# Choosing the coupling for a tight edge state

Purpose: keep the edge state of an inverted quantum well within 1.5 nm of the wall, with some tolerance for error in the coupling $A$ between the electron and hole bands. The mass term $M$, whose size is half the band gap at zero wave vector, stays at −105 meV.

The fresh curves come from the continuum BHZ model, a two-band description of such wells, with a hard wall and zero wave vector along the edge. Penetration means the distance over which the slowest part of the tail falls by a factor $e$.

In (b), I started at the pink diamond and went straight up to the green dash-dotted curve. That move raises $A$ from 2.31 to 3.2 eV Å, and the state spreads further into the material. Yet at the far left of the panel, green is the lowest of the three curves. So whether more coupling helps depends on $M$.

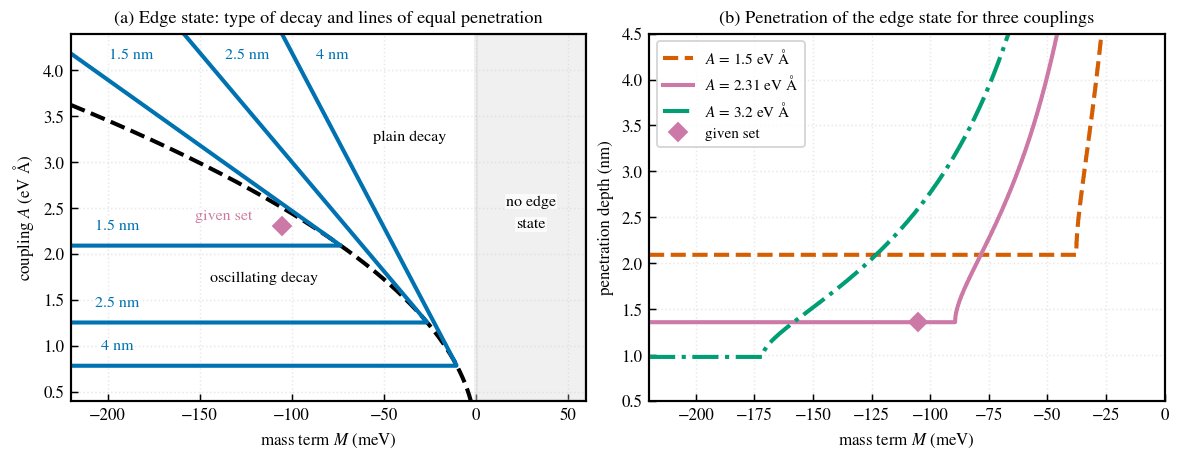

Possible explanation: this is a damped oscillator, with distance in place of time. The tail combines two exponentials. Their decay rates add up to $A/S$, with $S = 15.7$ eV Å$^2$, and multiply to $M/B$. Here $B = -16.5$ eV Å$^2$ is the band-curvature parameter; $B$ and $S$ are held fixed throughout the figure.

- **Weak coupling:** the rates are complex and share one real part, $A/2S$. The tail oscillates, and $M$ has no influence on its reach.
- **Strong coupling:** the rates are real and split apart. Since their product is fixed, speeding one up slows the other, and the slow one sets the reach.

The tightest state at a given $M$ should therefore sit where the rates meet, like critical damping. There the penetration must be $\sqrt{B/M}$.

Quick test on the green curve, whose bend I read at about −170 meV:

$$\sqrt{\frac{16.5}{0.170}}\ \text{Å} \approx 9.9\ \text{Å}$$

The flat stretch to the left of that bend lies at just this height. The explanation holds.

Now the choice. In (a), the dashed line marks where the rates meet, so it gives the tightest state for each $M$. Going up at −105 meV, I cross the lower 1.5 nm line at about 2.1 eV Å, the dashed line at 2.5, and the upper 1.5 nm line at about 2.55. Everything between the two blue lines meets the specification, but the optimum is pressed against the upper one: an overshoot of just 0.05 eV Å uses up the whole margin.

So I'd aim for the middle of the window:

$$A \approx \frac{2.1 + 2.55}{2} \approx 2.3\ \text{eV Å}$$

That leaves about 0.2 eV Å of room either way, and the diamond is already there. The price compared with the dashed line is about 0.1 nm of extra penetration.

For another well, start with $\sqrt{B/M}$ from its own $B$ and $M$. If that exceeds 1.5 nm, no coupling will meet the specification, and the inversion has to be made deeper first. For the $B$ used here, the limit is the blue 1.5 nm corner in (a), near −73 meV.

Run time: a run of the calculation behind this took 0.12 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
